Mo–W multilayer: what changes interdiffusion when the lattice cannot flow?

I take a model multilayer with A = Mo and B = W, held at one high temperature T. The assumed diffusivities at T are D_A = 0.4 nm²/s and D_B = 0.1 nm²/s, and the starting composition is x_A = 0.5, with x_B = 1 − x_A.

Question: how does the interdiffusion coefficient D respond if I, one change at a time,
(a) double D_A,
(b) double D_B,
(c) raise x_A to 0.8,
(d) let the lattice flow freely, so that the pressure becomes uniform?

Premises

The solution is ideal, both atomic volumes equal Ω, and the total atomic density c is uniform. Vacancies stay at zero chemical potential, and cross-coefficients are zero. Pressure p, positive in compression, adds pΩ to each chemical potential. Diffusion runs along z, and no net flux passes the ends of the stack.

Result I need

With g = (Ω/kT) dp/dz, the fluxes relative to the lattice are

J_A = −c D_A (dx_A/dz + x_A g)
J_B = −c D_B (−dx_A/dz + x_B g)

Without lattice flow, uniform c makes the net flux uniform, and the ends make it zero. Setting J_A + J_B = 0 gives

g = −(D_A − D_B)(dx_A/dz) / (x_A D_A + x_B D_B)

Putting g into J_A = −c D dx_A/dz gives

D = D_A D_B / (x_A D_A + x_B D_B)
1/D = x_A/D_B + x_B/D_A

For D_A > D_B, pressure is lower on the Mo-rich side. Its gradient therefore holds Mo back and helps W across.

With free flow, g = 0 and the lattice velocity is v = −(J_A + J_B)/c. The flux J_A + x_A c v then gives Darken's value

D_K = x_B D_A + x_A D_B

Reasoning first

I read 1/D as two resistances in series. At the start D_A = 4D_B and x_A = x_B, so the term x_A/D_B holds 4/5 of the total and x_B/D_A holds 1/5.

(a) Doubling D_A halves the small share. 1/D drops to 9/10 of its value: a small rise in D.
(b) Doubling D_B halves the large share. 1/D drops to 3/5: a large rise.
(c) The slope of 1/D with x_A is 1/D_B − 1/D_A, which is positive. Adding Mo, the faster species, lowers D.
(d) The ratio is D_K/D = 1 + x_A x_B (D_A − D_B)²/(D_A D_B). It exceeds 1 here, so free flow raises the coefficient.

Calculation

The start value is D = 0.160 nm²/s.

(a) D = 0.178 nm²/s, up 11.1 %.
(b) D = 0.267 nm²/s, up 66.7 %.
(c) D = 0.118 nm²/s, down 26.5 %.
(d) D_K = 0.250 nm²/s, up 56.2 %.

As a cross-check on (a), I double D_A with the lattice already free. D_K then rises by 80 %, against 11.1 % without flow. In this model, blocking the flow shifts control from the fast Mo to the slow W.

With free flow the coefficient climbs in a straight line as D_A grows, while without flow it levels off below D_B/x_A = 0.200 nm²/s, the limit set by W alone. The curves are D_K and D against D_A, with D_B = 0.1 nm²/s and x_A = 0.5 held fixed.

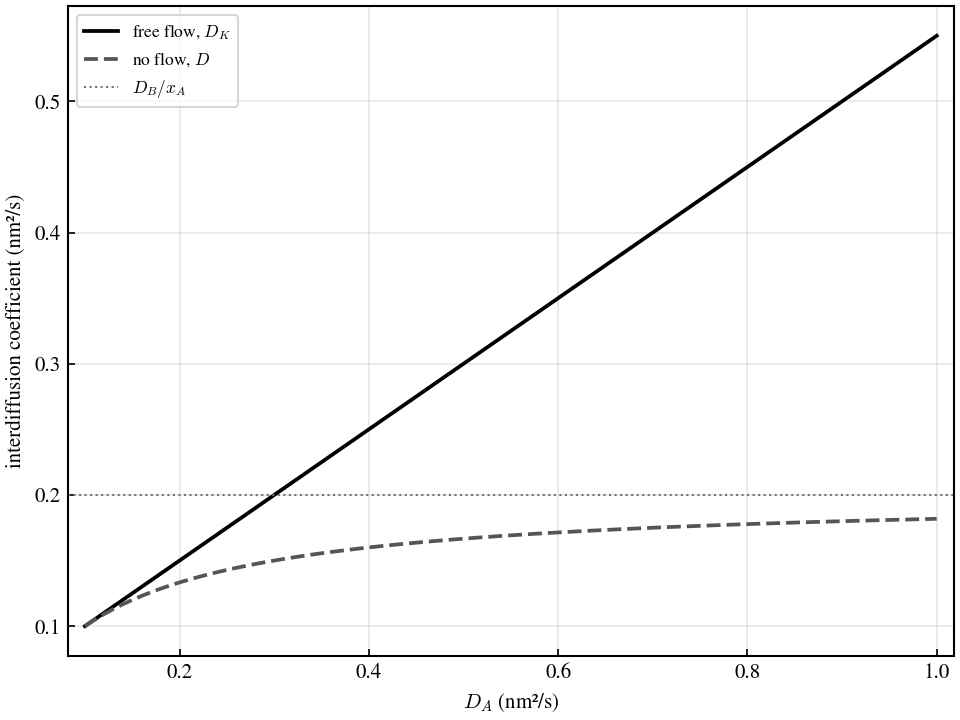

